**Interference in the wind force on a defect pair: limits, scaling and a divacancy estimate**

Dear colleague,

Two equal weak scatterers, a distance $R$ apart along the electron drift, feel a total wind force

$$\frac{F_{\rm pair}}{2F_1}=1+C,\qquad C=\frac{\int_0^{2k_F}q^3|V(q)|^2\,h(qR)\,dq}{\int_0^{2k_F}q^3|V(q)|^2\,dq},$$

$$h(x)=3\left[\frac{\sin x}{x}+\frac{2\cos x}{x^2}-\frac{2\sin x}{x^3}\right].$$

Here $F_1$ is the force on one isolated scatterer at the same drift velocity. The number $C$ measures interference: $C=1$ means that the pair feels $4F_1$, and $C=0$ means that it feels $2F_1$. Below I derive the formula, follow $C$ through its limits, and evaluate it for a nearest-neighbour divacancy.

## Where the formula comes from

The premises are free electrons with a sharp Fermi sphere, a rigid drift $\mathbf v_d$ to first order, elastic scattering to second order in the potential, and a spherical potential with transform $V(q)=\int V(r)e^{-i\mathbf q\cdot\mathbf r}d^3r$. Forces are counted positive along $\mathbf v_d$, which I take as the $z$ axis.

An electron going from $\mathbf k$ to $\mathbf k'$ hands over the momentum $\hbar\mathbf q$, with $\mathbf q=\mathbf k-\mathbf k'$. The golden-rule rate $W$ is the same in both directions, so the Pauli factors combine to $f_{\mathbf k}-f_{\mathbf k'}$. For the drifting sphere and equal energies this difference is $\hbar\,\mathbf q\cdot\mathbf v_d\,\delta(E_{\mathbf k}-E_F)$. Summing over both spins and symmetrising in $\mathbf k,\mathbf k'$ gives

$$F_z=\hbar^2v_d\sum_{\mathbf k\mathbf k'}q_z^2\,W_{\mathbf k\mathbf k'}\,\delta(E_{\mathbf k}-E_F).$$

For the pair, the amplitude carries the factor $1+e^{-iq_zR}$, so $W$ carries $2+2\cos(q_zR)$. The "2" gives two isolated forces, and the cosine gives the interference.

Two averages remain.

* **Direction of $\mathbf q$.** At fixed $q$ the Fermi sphere offers all directions equally. With $\mu=q_z/q$, the ratio of the cosine term to the plain term is $3\int_0^1\mu^2\cos(qR\mu)\,d\mu$. Integrating by parts twice gives $h(qR)$.
* **Length of $\mathbf q$.** With scattering angle $\theta$, $q=2k_F\sin(\theta/2)$ and $\sin\theta\,d\theta=q\,dq/k_F^2$. This factor $q$ and the $q^2$ from $q_z^2$ make the weight $q^3|V(q)|^2$.

That is the stated result.

## What dimensional analysis leaves

The strength of the potential cancels from $C$, and so do the drift velocity, the electron mass and $\hbar$. If the potential has one inverse range $\kappa$, three quantities with dimensions survive: $R$, $k_F$ and $\kappa$. They form two independent numbers,

$$X=2k_FR,\qquad s=\frac{\kappa}{2k_F},$$

and their product is $sX=\kappa R$. I take the screened form $V(q)\propto 1/(q^2+\kappa^2)$. With $t=q/2k_F$ and $w(t)=(t^2+s^2)^{-2}$,

$$C(X,s)=\frac1D\int_0^1t^3w(t)\,h(Xt)\,dt,$$

$$D=\int_0^1t^3w\,dt=\frac12\left[\ln\!\left(1+\frac1{s^2}\right)-\frac1{1+s^2}\right].$$

The force itself keeps its dimensions. An isolated scatterer with transport cross-section $\sigma_{\rm tr}$ takes momentum from the drifting gas at the rate $F_1=n m v_d v_F\sigma_{\rm tr}$. With $j=nev_d$ as the magnitude of the current density,

$$F_1=\frac{j}{e}\,\hbar k_F\,\sigma_{\rm tr}.$$

## Close together: $X\ll1$

Expand the cosine under the $\mu$ integral: $h(x)=1-\tfrac{3}{10}x^2+\tfrac1{56}x^4-\dots$ Therefore

$$\frac{F_{\rm pair}}{2F_1}=2-\frac{3}{10}R^2\langle q^2\rangle+\dots,$$

where the brackets denote the average with weight $q^3|V|^2$. Because $0\le\cos y-1+y^2/2\le y^4/24$, the remainder lies between zero and $R^4\langle q^4\rangle/56$.

For the screened potential $\langle q^2\rangle=4k_F^2M$, with

$$M=\frac{1}{2D}\left[1-2s^2\ln\!\left(1+\frac1{s^2}\right)+\frac{s^2}{1+s^2}\right].$$

I define the end of the coherent regime as the separation at which the quadratic correction reaches one:

$$R_c=\frac{1}{2k_F}\sqrt{\frac{10}{3M}}.$$

For a contact potential, $V(q)$ constant, $M=2/3$ and the crossover is at $X=\sqrt5$.

## Short range: $s\gg1$

A constant $V(q)$ gives a closed form. The function

$$P(x)=(6-x^2)\cos x+4x\sin x$$

satisfies $P'(x)=x^3h(x)/3$, so

$$C_0(X)=\frac{12}{X^4}\left[(6-X^2)\cos X+4X\sin X-6\right].$$

It starts as $1-X^2/5$ and at large $X$ becomes $-12\cos X/X^2$. The sharp edge of the weight at $q=2k_F$ produces this oscillation.

The first effect of a finite range follows from $|V|^2\propto1-2t^2/s^2$:

$$C\simeq C_0-\frac{2}{s^2}\left(C_1-\frac23C_0\right),$$

$$C_1=\frac{12}{X^6}\left[(-X^4+20X^2-40)\cos X+(6X^3-40X)\sin X+40\right].$$

Here $C_1=4\int_0^1t^5h(Xt)\,dt$, and the term with $\tfrac23C_0$ comes from normalising the weight.

## Far apart at fixed range: $X\gg1$ and $\kappa R\gg1$

Integrate by parts with $P$:

$$\int_0^1t^3w\,h(Xt)\,dt=\frac{3}{X^4}\left[w(1)P(X)-6w(0)-\int_0^1w'(t)P(Xt)\,dt\right].$$

The two endpoints play different roles. The upper one, $q=2k_F$, gives oscillating terms. The lower one, $q=0$, gives a steady term. An antiderivative of $P$ is $Q(x)=(12-x^2)\sin x-6x\cos x$, which vanishes at $x=0$. A second integration by parts then adds $-w'(1)Q(X)/X$ to the bracket. Collecting the two largest oscillating terms and the first steady one,

$$C\simeq\frac1D\left[-\frac{3\cos X}{(1+s^2)^2X^2}+\frac{12s^2\sin X}{(1+s^2)^3X^3}-\frac{18}{s^4X^4}\right].$$

The steady term is negative: it lowers the pair force whatever the phase $X$. I keep it because its coefficient grows as $s^{-4}$. Oscillating terms of order $X^{-4}$ are dropped.

Equating the first oscillating amplitude to the steady term gives a second crossover,

$$X_*=\sqrt6\left(1+\frac1{s^2}\right).$$

Beyond $X_*$ the leading oscillating amplitude is the larger of the two. One more integration by parts uses the antiderivative $(x^2-20)\cos x-8x\sin x$ of $Q$, which equals $-20$ at $x=0$. It gives the next steady term, $-240/(Ds^6X^6)$, which is $40/[3(\kappa R)^2]$ times the first. At $X_*$ one has $\kappa R=\sqrt6\,(s+1/s)\ge2\sqrt6$, so this ratio is at most $5/9$ there. Thus $X_*$ is an estimate from leading terms.

## Long range: $s\ll1$

Now the weight behaves as $1/q$ between $\kappa$ and $2k_F$, and $D\simeq\ln(1/s)-\tfrac12$. At fixed $X$,

$$C\simeq1-\frac{J(X)}{\ln(1/s)-\frac12},\qquad J(X)=\int_0^X\frac{1-h(x)}{x}\,dx.$$

The pair becomes coherent as $s\to0$, with a logarithmic correction. To find $J$ at large $X$, insert the $\mu$ integral for $h$ and use $\int_0^y(1-\cos u)\,du/u\simeq\ln y+\gamma$, where $\gamma$ is Euler's constant. Since $3\int_0^1\mu^2\ln\mu\,d\mu=-\tfrac13$, one finds $J\simeq\ln X+\gamma-\tfrac13$. For $\kappa R\ll1\ll2k_FR$ this gives

$$C\simeq\frac{\ln\dfrac1{\kappa R}-\gamma-\dfrac16}{\ln\dfrac{2k_F}{\kappa}-\dfrac12}.$$

Set this equal to one half. The separation at which half the interference is left is

$$R_{1/2}=\frac{e^{1/12-\gamma}}{\sqrt{2k_F\kappa}}.$$

Up to the prefactor 0.610, the crossover is the geometric mean of the two lengths $1/2k_F$ and $1/\kappa$. Its own premises hold as $s\to0$, because there $2k_FR_{1/2}\propto s^{-1/2}$ and $\kappa R_{1/2}\propto s^{1/2}$.

## The divacancy

For your aluminium problem I use a model fcc metal with an assumed valence $Z=$ 3 and an assumed cubic lattice parameter $a=$ 0.4 nm. Each vacancy is a weak screened scatterer on its unrelaxed site, and the drift runs along the pair axis, a $\langle110\rangle$ direction. The numbers belong to this model, not to measured aluminium.

There are four atoms per cubic cell, so $n=4Z/a^3$, and nearest neighbours are $R=a/\sqrt2$ apart. Hence

$$k_F=\frac{(12\pi^2Z)^{1/3}}{a},\qquad X=\sqrt2\,(12\pi^2Z)^{1/3}.$$

The lattice parameter has dropped out of $X$. Uniform dilation at fixed valence leaves the phase of the interference unchanged and acts on $C$ through $s$ alone.

For the range I take linear Thomas–Fermi screening, $\kappa^2=4k_F/(\pi a_0)$ with the Bohr radius $a_0$, which gives $s^2=1/(\pi k_Fa_0)$. The model then has

| Quantity | Value |
|---|---|
| $k_F$ | 17.7 nm⁻¹ |
| $R$ | 0.283 nm |
| $1/\kappa$ | 0.0484 nm |
| $X=2k_FR$ | 10.0 |
| $s=\kappa/2k_F$ | 0.583 |
| $\kappa R$ | 5.84 |
| $R_c$, end of the coherent regime | 0.0719 nm |
| $X_*$, steady and oscillating terms equal | 9.66 |

The pair is wider than $R_c$, and its $X$ lies within a tenth of $X_*$. The steady and oscillating terms therefore compete. The three terms of the far expansion are, in order, 0.0442, −0.00301 and −0.0495. The first is positive and the last negative. The next steady term is 0.391 times the first steady one, so I take the value from the full integral:

$$C=\ \text{−0.0205},\qquad \frac{F_{\rm pair}}{2F_1}=\ \text{0.9795}.$$

The interference slightly lowers the force, by 2.0 percent. For a pair at the second-neighbour distance $a$, with the drift along that pair's axis, the same integral gives $C=$ −0.0133.

The sign depends on the range of the potential. At the divacancy's $X$:

| $s=\kappa/2k_F$ | $C$ |
|---|---|
| 0.01 | 0.390 |
| 0.1 | −0.0629 |
| 0.583 (Thomas–Fermi) | −0.0205 |
| 1 | 0.0348 |
| $\infty$ (contact) | 0.0595 |

$C$ is positive in the first row, negative in the Thomas–Fermi row and positive in the contact limit. Since it is continuous in $s$, it vanishes at least twice in between. A contact potential would give the wrong sign for the screened model.

For which ranges of the potential does interference lower the force on the divacancy? The plot shows $C$ from the full integral against $s=\kappa/2k_F$, with the separation held at the divacancy's $X=$ 10.0. The curve is negative between two zeros, the Thomas–Fermi value lies in that interval, and at large $s$ the curve levels off at the positive contact limit.

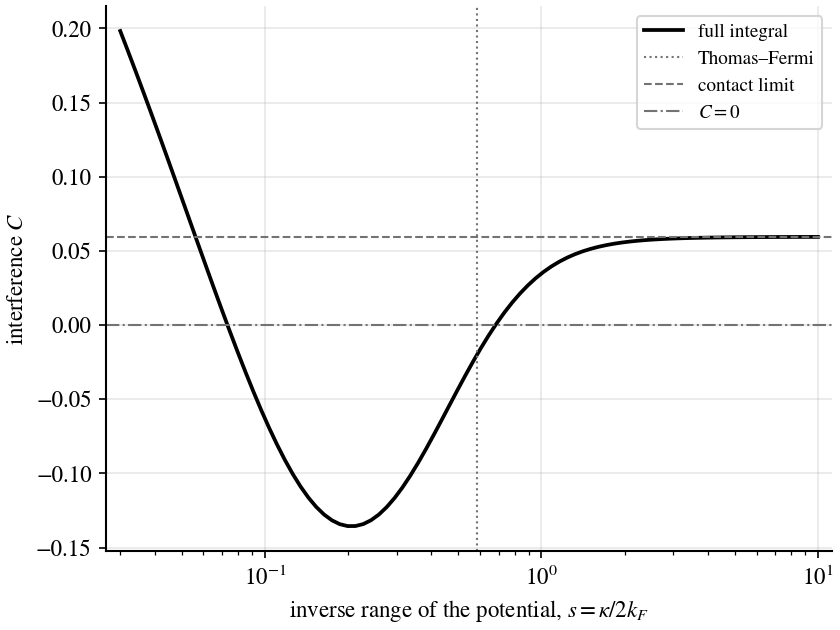

## The size of the force, and the weakness premise

Let each scatterer carry an effective charge number $\zeta$, so that $|V(q)|=\zeta e^2/[\varepsilon_0(q^2+\kappa^2)]$. The Born cross-section, weighted with $1-\cos\theta=2t^2$, gives

$$\sigma_{\rm tr}=\frac{4\pi\zeta^2D}{a_0^2k_F^4}.$$

With an assumed $\zeta=$ 0.1 and a current density of 10⁶ A/cm², one scatterer feels 1.66 × 10⁻¹⁷ N and the pair 3.26 × 10⁻¹⁷ N. Both scale as $j\zeta^2$.

The weakness can be checked. At the centre of one scatterer the first-order change of the wave, relative to the incident wave, is at most

$$\frac{2m}{\hbar^2}\int_0^\infty r|V(r)|\,dr=\frac{2\zeta}{\kappa a_0}.$$

This is 0.183 for the assumed $\zeta$. For the full missing ionic charge, $\zeta=Z$, it is 5.49. That exceeds one, so the bound no longer secures the weak-scattering premise. The percentage above is therefore the answer for weak scatterers in the divacancy geometry.

## A quantity you can compare

Suppose a small density $n_p$ of such pairs, all aligned with the current, adds its drag independently. In the steady state the extra field $\Delta E$ balances that drag, $ne\,\Delta E=n_pF_{\rm pair}$, and the extra resistivity is

$$\Delta\rho=\frac{\Delta E}{j}=\frac{n_pF_{\rm pair}}{nej}.$$

The same number of vacancies, isolated from one another, gives this expression with $2F_1$ in place of $F_{\rm pair}$. Under the rigid-drift premise, the ratio of the two resistivities is therefore $1+C$, the same factor as in the wind force.